# Closed photolysis curve of a stirred, absorbing generator solution

A photoacid generator that absorbs the exposing light shields itself: molecules near the entrance window take photons from those behind. As the generator is consumed, the shielding fades. This guide derives the absorbance $A(t)$ through the whole process. At each **Predict** prompt, cover the lines below it and commit to an answer first.

## 1. Premises and conventions

A flat cell of inner thickness $l$ holds the solution. Depth $z$ runs from $0$ at the entrance face to $l$ at the exit face.

1. **Light.** A collimated, monochromatic beam enters at normal incidence and covers the whole face. The photon flux that has entered the solution at $z=0$ is $I_0$, in moles of photons per area and time, and it is constant. No light is reflected back from the exit face, and scattering is absent.
2. **Absorption.** The generator obeys the Beer–Lambert law with a constant decadic molar absorption coefficient $\varepsilon$. For a salt, $\varepsilon$ counts cation and anion together.
3. **Transparency.** Solvent and photolysis products do not absorb at the exposing wavelength.
4. **Stirring.** The generator concentration $C(t)$ is the same at all depths at each instant. The volume is constant.
5. **Chemistry.** Each absorbed photon destroys $\phi$ generator molecules on average. The quantum yield $\phi$ is constant, and there is no other loss.
6. **Acid.** Each destroyed generator molecule releases one proton, and no acid is present at the start.

The decadic absorbance is $A=\varepsilon C l$, with starting value $A_0=\varepsilon C_0 l>0$. The symbol $\ln$ is the natural logarithm and $\log_{10}$ the decadic one. Equations hold between quantities with their units until Section 5, where a unit convention is fixed.

## 2. How many photons are absorbed?

> **Predict.** The concentration is uniform. Is the rate of photolysis also uniform over the depth?

It is not, because the flux falls with depth. The Beer–Lambert law in differential form is

$$\frac{dI}{dz}=-(\ln 10)\,\varepsilon C\,I .$$

At a fixed instant $C$ does not depend on $z$, so integration from the entrance face gives

$$I(z)=I_0\,10^{-\varepsilon C z}.$$

The photons absorbed per volume and time at depth $z$ are $-dI/dz$. This local rate is largest at the entrance face. The total absorbed per area and time is its integral over the depth:

$$\int_0^l\left(-\frac{dI}{dz}\right)dz=I_0-I(l)=I_0\left(1-10^{-A}\right).$$

The factor in brackets is the absorbed fraction of the beam.

## 3. The balance for the generator

> **Predict.** A column of solution with unit face area has volume $l$. What does its photon count say about $dC/dt$?

The column holds $Cl$ moles of generator per face area. Stirring moves molecules within the column but does not change their number. By premise 5, the number falls by $\phi$ for each absorbed photon:

$$\frac{d(Cl)}{dt}=-\phi I_0\left(1-10^{-A}\right).$$

Multiply by the constant $\varepsilon$ and use $A=\varepsilon Cl$:

$$\frac{dA}{dt}=-\varepsilon\phi I_0\left(1-10^{-A}\right).$$

The thickness has dropped out of the equation; it enters through the starting value $A_0$. Define

$$k=(\ln 10)\,\varepsilon\phi I_0 ,$$

so that the rate law becomes

$$\frac{dA}{dt}=-\frac{k}{\ln 10}\left(1-10^{-A}\right).$$

## 4. A variable that makes the equation linear

The unknown stands in an exponent, so the equation is nonlinear in $A$.

> **Predict.** Multiply the right-hand side by $10^{A}$. Which function of $A$ appears, and what is its time derivative?

The product $10^{A}(1-10^{-A})$ equals $10^{A}-1$. This suggests the variable

$$y=10^{A}-1 .$$

Its derivative follows from the chain rule, with $d(10^{A})/dA=(\ln 10)\,10^{A}$:

$$\frac{dy}{dt}=(\ln 10)\,10^{A}\,\frac{dA}{dt}.$$

Insert the rate law:

$$\frac{dy}{dt}=-k\,10^{A}\left(1-10^{-A}\right)=-k\left(10^{A}-1\right)=-ky .$$

The equation for $y$ is linear. To solve it, differentiate $y\,e^{kt}$:

$$\frac{d}{dt}\left(y\,e^{kt}\right)=\left(\frac{dy}{dt}+ky\right)e^{kt}=0 .$$

Hence $y\,e^{kt}$ keeps its starting value $10^{A_0}-1$, and

$$10^{A(t)}-1=\left(10^{A_0}-1\right)e^{-kt}.$$

Solving for the absorbance gives

$$A(t)=\log_{10}\!\left[1+\left(10^{A_0}-1\right)e^{-kt}\right].$$

The argument of the logarithm exceeds 1 at every finite time, so $A$ stays positive and tends to zero as $t\to\infty$.

A plot of $\ln(10^{A}-1)$ against $t$ is therefore a straight line of slope $-k$. With $\varepsilon$ and $I_0$ known, the slope yields $\phi=k/[(\ln 10)\,\varepsilon I_0]$.

## 5. The factor of a thousand

> **Predict.** Let $\varepsilon$ be stated in L/(mol cm) and $I_0$ in mol/(cm² s). Does the product of the bare numbers give $k$ in s⁻¹?

One litre is $10^3$ cm³. Therefore

$$1\ \frac{\mathrm{L}}{\mathrm{mol\,cm}}=10^3\ \frac{\mathrm{cm^2}}{\mathrm{mol}} .$$

The square centimetres and moles then cancel against those of $I_0$. For numerical values in the stated units,

$$k=10^3\,(\ln 10)\,\varepsilon\,\phi\,I_0\quad\text{in s}^{-1}.$$

The factor $10^3$ comes from the litre, and $\ln 10$ comes from the decadic convention for $\varepsilon$.

## 6. Two kinetic orders in one curve

> **Predict.** What happens to the absorbed fraction $1-10^{-A}$ when $A$ is large, and when $A$ is small?

**High absorbance.** As $A\to\infty$ the absorbed fraction tends to 1. The rate law tends to

$$\frac{dA}{dt}\to-\frac{k}{\ln 10},\qquad \frac{dC}{dt}\to-\frac{\phi I_0}{l}.$$

The loss does not depend on concentration: it is of zero order. The closed curve shows the same limit. Taking $10^{A_0}$ out of the logarithm gives

$$A_0-A(t)=-\log_{10}\!\left[10^{-A_0}+\left(1-10^{-A_0}\right)e^{-kt}\right].$$

At fixed $t$ and $A_0\to\infty$, the right-hand side tends to $kt/\ln 10$, a linear fall.

**Low absorbance.** For $A\to0$, the expansion $10^{-A}=1-A\ln 10+\dots$ gives an absorbed fraction $A\ln 10$ to first order. Then

$$\frac{dA}{dt}\to-kA ,$$

which is first-order loss with rate constant $k$. If $A_0$ itself is small, expanding the closed curve to first order in $A_0$ gives $A(t)=A_0e^{-kt}$.

> **Predict.** A solution starts at high absorbance and is exposed for a long time. Does its exponential tail extrapolate back to $A_0$?

For $t\to\infty$ the term $(10^{A_0}-1)e^{-kt}$ is small, and $\log_{10}(1+w)\to w/\ln 10$ for $w\to0$. The tail is

$$A(t)\to\frac{10^{A_0}-1}{\ln 10}\,e^{-kt}.$$

Its prefactor exceeds $A_0$, because $e^{u}-1>u$ for $u=A_0\ln 10>0$. The tail thus extrapolates to a value above the true starting absorbance.

The table compares the actual rate with the two limiting rates, $k/\ln 10$ and $kA$, at the same absorbance.

| $A$ | actual rate / zero-order rate | actual rate / first-order rate |
|---|---|---|
| 3 | 0.999 | 0.145 |
| 1 | 0.900 | 0.391 |
| 1/100 | 0.0228 | 0.989 |

Both ratios lie below 1 for every $A>0$. The first does because $10^{-A}>0$. The second does because $1-e^{-u}=\int_0^u e^{-s}\,ds<u$ for $u=A\ln 10>0$.

The absorbance $A$ is plotted against $kt$ for a fixed starting value $A_0=$ 3, together with the zero-order line $A_0-kt/\ln 10$, held at zero once it gets there, and the first-order decay $A_0e^{-kt}$. The closed curve at first follows the zero-order line closely, then bends away into a gradual tail. After the common start it stays above both limiting laws.

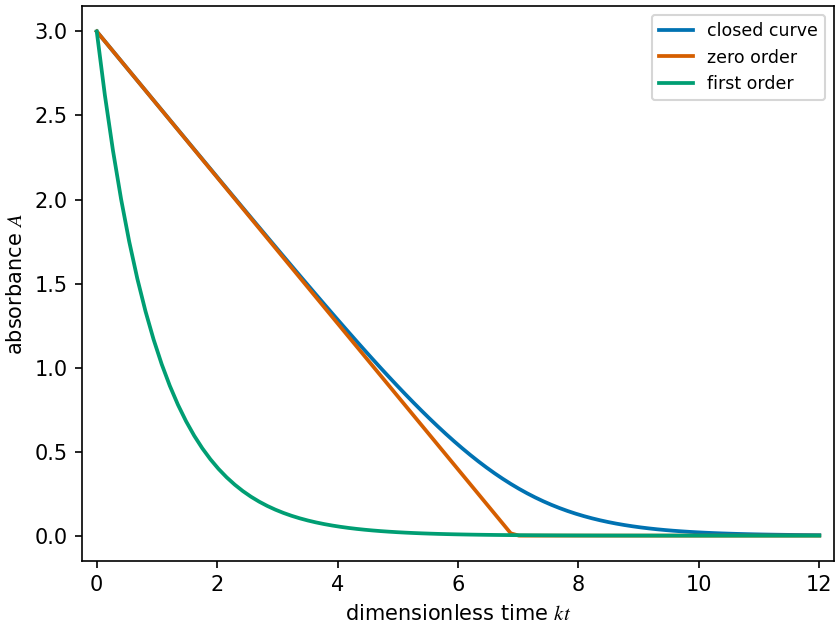

## 7. Early conversion and the acid formed

Let $x=1-C/C_0$ be the converted fraction, with $0<x<1$. At constant $l$ and $\varepsilon$, the absorbance is then $A=(1-x)A_0$. The closed curve gives the time to reach it:

$$t_x=\frac1k\ln\frac{10^{A_0}-1}{10^{(1-x)A_0}-1}.$$

By premise 6 the acid concentration is

$$C_{\mathrm{acid}}=C_0-C=xC_0 .$$

> **Predict.** Draw the tangent to $A(t)$ at $t=0$. Does it reach a chosen conversion before or after the true curve?

Differentiate the rate law once more:

$$\frac{d^2A}{dt^2}=-k\,10^{-A}\frac{dA}{dt}=\frac{k^2}{\ln 10}\,10^{-A}\left(1-10^{-A}\right)>0 .$$

The curve bends upward, so it lies above its initial tangent for $t>0$. The tangent reaches the conversion first, at

$$t_{\mathrm{tan}}=\frac{xA_0\ln 10}{k\left(1-10^{-A_0}\right)}<t_x .$$

An upper bound follows from the slowest rate in the interval, which occurs at its end, where $A=(1-x)A_0$:

$$t_x<t_{\mathrm{up}}=\frac{xA_0\ln 10}{k\left(1-10^{-(1-x)A_0}\right)} .$$

The ratio of the two bounds tends to 1 as $x\to0$. At early conversion the tangent therefore gives the leading term of the exposure time.

## 8. Illustration: a model iodonium salt

Consider a model iodonium salt solution under light of wavelength 254 nm. The cell has a path of 1 cm and the starting concentration is 0.0001 mol/L. The irradiance that has entered the solution is 1 mW/cm². The assumed absorption coefficient is 10000 L/(mol cm), and the assumed quantum yield of generator loss is 0.2. Transparent products and one proton per lost generator are also assumptions of this model. The task is to find the exposure time for 10 % conversion.

**Step 1: photon flux.** One mole of photons carries the energy $N_{\mathrm A}hc/\lambda$, where $c$ is the speed of light. For irradiance $E$,

$$I_0=\frac{E\lambda}{N_{\mathrm A}hc},$$

which gives 2.12 × 10⁻⁹ mol/(cm² s).

**Step 2: starting absorbance.** The product $\varepsilon C_0l$ gives $A_0=$ 1. The absorbed fraction at the start is 0.900.

**Step 3: rate constant.** The formula of Section 5 gives $k=$ 0.00978 s⁻¹.

> **Predict.** Would a pure zero-order or a pure first-order estimate give too short or too long a time?

Both give too short a time. Section 6 showed that the actual rate lies below both limiting rates at every absorbance, so the actual passage from $A_0$ to $(1-x)A_0$ takes longer than either estimate.

**Step 4: exposure time.** The absorbance at the target is 0.900. The estimates and the closed result are:

| Method | Formula | Time in s |
|---|---|---|
| first order | $-\ln(1-x)/k$ | 10.8 |
| zero order | $xA_0\ln 10/k$ | 23.5 |
| initial tangent | $t_{\mathrm{tan}}$ | 26.2 |
| closed curve | $t_x$ | 26.5 |
| upper bound | $t_{\mathrm{up}}$ | 26.9 |

**Step 5: photon balance.** The moles of generator lost per face area are $xC_0l$, which require $xC_0l/\phi$ moles of absorbed photons. Division by the incident dose $I_0t_x$ gives a mean absorbed fraction of 0.887. It lies between the fraction at the end, 0.874, and that at the start, 0.900, as a falling absorbance requires.

**Result.** The model solution reaches 10 % conversion after 26.5 s, with an acid concentration of 1.00 × 10⁻⁵ mol/L. Its photolysis follows

$$10^{A(t)}-1=\left(10^{A_0}-1\right)e^{-kt},\qquad k=10^3(\ln 10)\,\varepsilon\phi I_0,$$

with $\varepsilon$ in L/(mol cm), $I_0$ in mol/(cm² s) and $k$ in s⁻¹.